Dear colleague,

The ion energy spectrum of a small heated plasma can be calculated in closed form when the plasma has a finite mass, a Gaussian density and a constant electron temperature. The spectrum then has a single energy scale E₀, fixed by the ion charge, the electron temperature and the factor by which the plasma has grown. Below I derive the growth law and the spectrum, check them against the energy balance, and put in numbers for a tin droplet plasma.

PREMISES AND CONVENTIONS

The plasma is spherical and contains N ions of mass M and fixed charge number Z. Temperatures are in energy units, so Tₑ stands for Boltzmann's constant times the electron temperature. The elementary charge is e > 0, r is the distance from the centre, and u(r,t) is the radial ion velocity. I assume the following.

(a) The ions are cold: they have no pressure, and at each point they share one velocity. They feel no force but the electric one.
(b) The electrons have a scalar pressure pₑ = nₑTₑ, and their inertia is dropped.
(c) Heating keeps Tₑ uniform in space and constant in time until a moment t₁.
(d) The plasma is quasineutral, nₑ = Znᵢ.
(e) At t = 0 the ions are at rest, with a Gaussian density of radius R₀.

The radius R is defined by the density falling to 1/e of its central value at r = R. The trial solution is a Gaussian whose radius depends on time:

nᵢ(r,t) = N / (π^(3/2) R³) · exp(−r²/R²), R = R(t), R(0) = R₀. (1)

The prefactor makes the integral of 4πr²nᵢ over all r equal to N. I shall show that (1) satisfies the equations of motion at every r, provided R(t) obeys one ordinary differential equation.

STEP 1: THE VELOCITY FOLLOWS FROM COUNTING IONS

Let ξ = r/R. By (1), the number of ions inside radius r depends on r and t through ξ alone. Call it N·F(ξ). Its derivative with respect to r is the number per unit radius,

4πr²nᵢ = N F′(ξ)/R.

Ions are conserved, so the outward flow through the sphere of radius r equals the rate at which the number inside falls. At fixed r, ∂ξ/∂t = −(r/R²) dR/dt, and therefore

4πr²nᵢu = −N F′(ξ) ∂ξ/∂t = N F′(ξ) (r/R²) dR/dt.

Dividing the second relation by the first gives

u = (r/R) dR/dt. (2)

The velocity is proportional to the distance from the centre. An ion that moves with dr/dt = u has

dξ/dt = u/R − (r/R²) dR/dt = 0.

Each ion thus keeps its value of ξ throughout the expansion. This will turn the density profile into an energy spectrum.

STEP 2: THE ELECTRIC FIELD FOLLOWS FROM THE ELECTRONS

Quasineutrality also fixes the electron velocity. With zero net charge density, charge conservation makes r² times the radial current density independent of r. Since the current density is finite at the centre, this constant is zero. The electrons therefore move with the ions, and there is no friction between the two fluids. With uniform Tₑ there is no thermal force either. The momentum balance of the inertialess electrons contains the pressure gradient and the electric force:

0 = −Tₑ ∂nₑ/∂r − e nₑ ℰ,

where ℰ is the radial electric field. Since nₑ is proportional to exp(−r²/R²),

eℰ = −Tₑ ∂(ln nₑ)/∂r = 2Tₑ r/R². (3)

The field points outward and grows linearly with r. It transfers the electron pressure force to the ions.

STEP 3: ONE EQUATION FOR THE RADIUS

An ion sits at r = ξR with constant ξ, so its acceleration is ξ d²R/dt². Newton's law with the force Zeℰ from (3) reads

M ξ d²R/dt² = 2ZTₑ ξ/R.

The factor ξ cancels. The same equation therefore holds for every ion, and this is why the Gaussian keeps its shape. With the ion sound speed defined by cₛ² = ZTₑ/M,

d²R/dt² = 2cₛ²/R. (4)

The initial conditions are R = R₀ and dR/dt = 0. Multiply (4) by dR/dt. The left side becomes the time derivative of (dR/dt)²/2, and the right side that of 2cₛ² ln R. Integrating from the start gives

(dR/dt)² = 4cₛ² ln(R/R₀).

The acceleration in (4) is positive, so dR/dt is positive for t > 0 and the positive root applies:

dR/dt = 2cₛ √ln(R/R₀). (5)

Equation (5) taken by itself also admits the constant R = R₀. Equation (4) excludes it, because the acceleration at the start is 2cₛ²/R₀ and not zero. To leading order in t the motion begins as R = R₀ + cₛ²t²/R₀.

The factor 2 in (5) belongs to the definition of R. If you describe the density by exp(−r²/(2σ²)), then σ = R/√2, and the same law reads dσ/dt = √2 cₛ √ln(σ/σ₀).

STEP 4: THE TIME NEEDED FOR A GIVEN EXPANSION

Set s = √ln(R/R₀), so that R = R₀ exp(s²) and dR = 2R₀ s exp(s²) ds. Equation (5) becomes

2R₀ s exp(s²) ds/dt = 2cₛ s.

For t > 0 the factor 2s cancels. Integration from s = 0 gives

cₛt/R₀ = ∫₀ˢ exp(y²) dy. (6)

The right side increases with s, so each time determines one value of s. The radius and its speed follow as R = R₀ exp(s²) and dR/dt = 2cₛs.

STEP 5: FROM POSITION TO ENERGY

By (2), an ion with label ξ has velocity ξ dR/dt. Its kinetic energy is

E = ½M ξ² (dR/dt)² = ξ²E₀,

with E₀ = ½M (dR/dt)². Inserting (5) and Mcₛ² = ZTₑ gives

E₀ = 2ZTₑ ln(R/R₀). (7)

E₀ is the energy of an ion located at r = R. Next, count the ions between ξ and ξ + dξ. From (1),

dN = 4πr²nᵢ dr = (4N/√π) ξ² exp(−ξ²) dξ.

Since ξ = √(E/E₀), the interval is dξ = dE / (2√(E E₀)). Substitution gives

dN/dE = (4N/√π) · (E/E₀) · exp(−E/E₀) / (2√(E E₀)),

and after collecting powers,

dN/dE = (2N/√π) · √E / E₀^(3/2) · exp(−E/E₀). (8)

This is the ion spectrum at the moment when the radius is R. The logarithmic derivative of (8) is 1/(2E) − 1/E₀, so the maximum lies at E = E₀/2. The mean energy is the integral of E dN/dE divided by N, which gives 3E₀/2.

Equation (8) has the form of a Maxwell energy distribution with temperature E₀, although the ions are cold. The spread in energy comes from ions at different radii having different directed velocities. At any one point there is one velocity.

For your data, (8) suggests a plot of ln[(dN/dE)/√E] against E. In this model it is a straight line with slope −1/E₀. By (7), the slope determines the product of ZTₑ and ln(R/R₀), so a value of ZTₑ can be extracted once the expansion ratio is known. At a given expansion ratio the ion mass drops out of E₀. At a given time it enters through cₛt/R₀ in (6).

STEP 6: WHO PAYS FOR THE ION ENERGY?

The total kinetic energy of the ions is N times the mean energy:

K = (3/2) N E₀ = 3NZTₑ ln(R/R₀). (9)

The same result must follow from the work done by the electrons. The divergence of the velocity (2) is (3/R) dR/dt, the same at all r. The electron pressure therefore does work at the rate

∫ pₑ (3/R)(dR/dt) dV = 3NZTₑ (1/R) dR/dt,

because the volume integral of pₑ is NZTₑ. Integration over time from R₀ to R reproduces (9).

The thermal energy of the electrons, (3/2)NZTₑ, stays constant while Tₑ is constant. The heating must therefore supply all of K during the expansion, in addition to the energy that first brought the electrons to Tₑ. Constant temperature is a statement about a continuing energy supply, and for this reason E₀ grows as long as the heating lasts.

STEP 7: IS THE PLASMA QUASINEUTRAL ENOUGH?

The field (3) needs a small net charge, which can be calculated from Gauss's law. The divergence of ℰ is 6Tₑ/(eR²), so

e(Znᵢ − nₑ) = 6ε₀Tₑ/(eR²).

Divide by e nₑ, with nₑ taken from the quasineutral solution. The relative charge excess is

δ = 6π^(3/2) ε₀ Tₑ R exp(ξ²) / (e² Z N). (10)

The premise nₑ = Znᵢ is consistent where δ is small compared with 1. For a given ion δ grows in proportion to R during heating, so the end of the heating is the moment to test. Let δ_c be the value of (10) at the centre at that moment. If you tolerate an excess δ_m larger than δ_c, the condition δ < δ_m holds for ξ² < ln(δ_m/δ_c). In terms of energy, this means

E < E_m = E₀ ln(δ_m/δ_c). (11)

The fraction of ions above E_m follows by integrating the distribution in ξ from b = √(E_m/E₀) to infinity:

f = erfc(b) + (2/√π) b exp(−b²). (12)

STEP 8: WHAT HAPPENS AFTER THE HEATING STOPS?

Let the heating end at t₁, when the radius is R₁. Two model endings show how the spectrum continues.

In the first, the electron pressure vanishes at t₁. The field then vanishes as well, the ions coast, and (8) with E₀ taken at R₁ remains their spectrum.

In the second, the electrons keep their remaining heat and lose energy through expansion work alone, with Z still fixed. The energy balance per electron is

(3/2) dT/dt = −T · (3/R) dR/dt,

so T = Tₑ(R₁/R)². The temperature remains uniform because the divergence of the velocity is uniform. Steps 1 to 3 thus still apply, with T in place of Tₑ in (4). Multiplying that equation by M dR/dt and integrating over the radius gives the further gain in E₀:

∫ from R₁ to ∞ of 2ZTₑR₁²/R³ dR = ZTₑ.

The final spectrum has the form (8), with the scale

E₀(∞) = ZTₑ [2 ln(R₁/R₀) + 1]. (13)

The mean ion energy rises by (3/2)ZTₑ in this stage, which is the thermal energy that the electrons of one ion held at t₁. In this second ending the charge excess of a given ion is proportional to TR and hence to 1/R. It falls after t₁, so the test at the end of the heating covers this stage too.

A TIN DROPLET PLASMA IN NUMBERS

Take Tₑ = 30 eV, Z = 10 and a tin ion mass of 118.71 amu. The remaining parameters are assumed for this model: an initial radius R₀ = 20 µm, heating that lasts until t₁ = 10 ns, and N = 10¹³ ions. The results below are those of the model plasma.

The sound speed is

cₛ = √(ZTₑ/M) = 1.56 × 10⁴ m/s.

The dimensionless heating time is cₛt₁/R₀ = 7.81. Solving (6) for s gives s = 1.76, hence

ln(R₁/R₀) = s² = 3.08,
R₁/R₀ = exp(s²) = 21.8,
R₁ = 436 µm.

At the end of the heating, (5) gives dR/dt = 5.48 × 10⁴ m/s. The energy scale (7) is

E₀ = 2 × 10 × 30 eV × 3.08 = 1850 eV.

The spectrum (8) therefore peaks at 925 eV and has a mean energy of 2770 eV per ion. The electrons belonging to one ion hold a thermal energy of (3/2)ZTₑ = 450 eV, which is less than this mean. The total ion kinetic energy (9), supplied by the heating during the expansion, is 0.00444 J.

For the quasineutrality test, (10) gives a central charge excess δ_c = 2.42 × 10⁻⁷ at t₁. With an assumed tolerance δ_m of 1 percent, (11) gives E_m = 1.97 × 10⁴ eV. By (12), the fraction of ions above that energy is 9.29 × 10⁻⁵. The tolerance is thus met for all but this fraction of the ions.

How does the spectrum at the end of the heating depend on the heating time? The plot shows (8), divided by N, for three values of t₁ on a logarithmic energy axis, with Tₑ = 30 eV, Z = 10, the tin ion mass and R₀ = 20 µm held fixed. With longer heating the maximum moves to higher energy and becomes lower, while the spectrum extends further towards high energies.

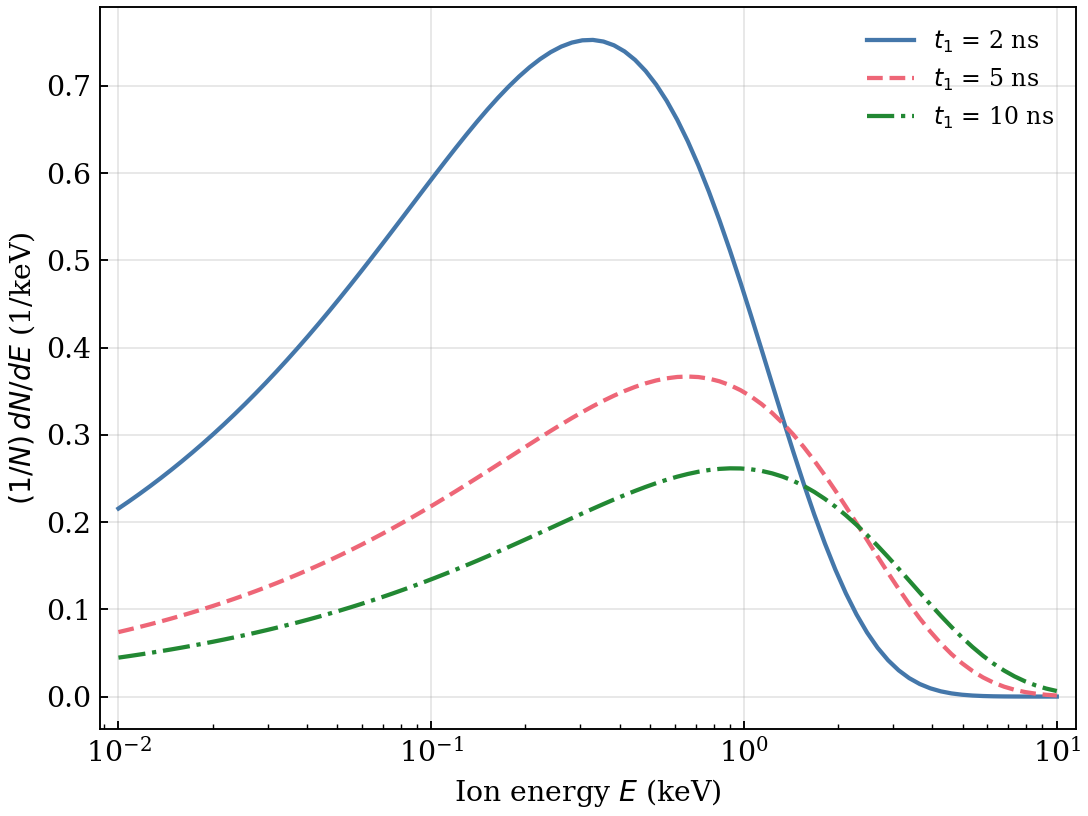

If the electron pressure vanishes at t₁, the ions reach your detector with E₀ = 1850 eV, provided they fly freely. If the electrons instead give their remaining heat to the expansion, (13) raises the scale to E₀(∞) = 2150 eV. The difference is ZTₑ = 300 eV, and in both cases the shape of the spectrum is √E exp(−E/E₀), with the corresponding scale.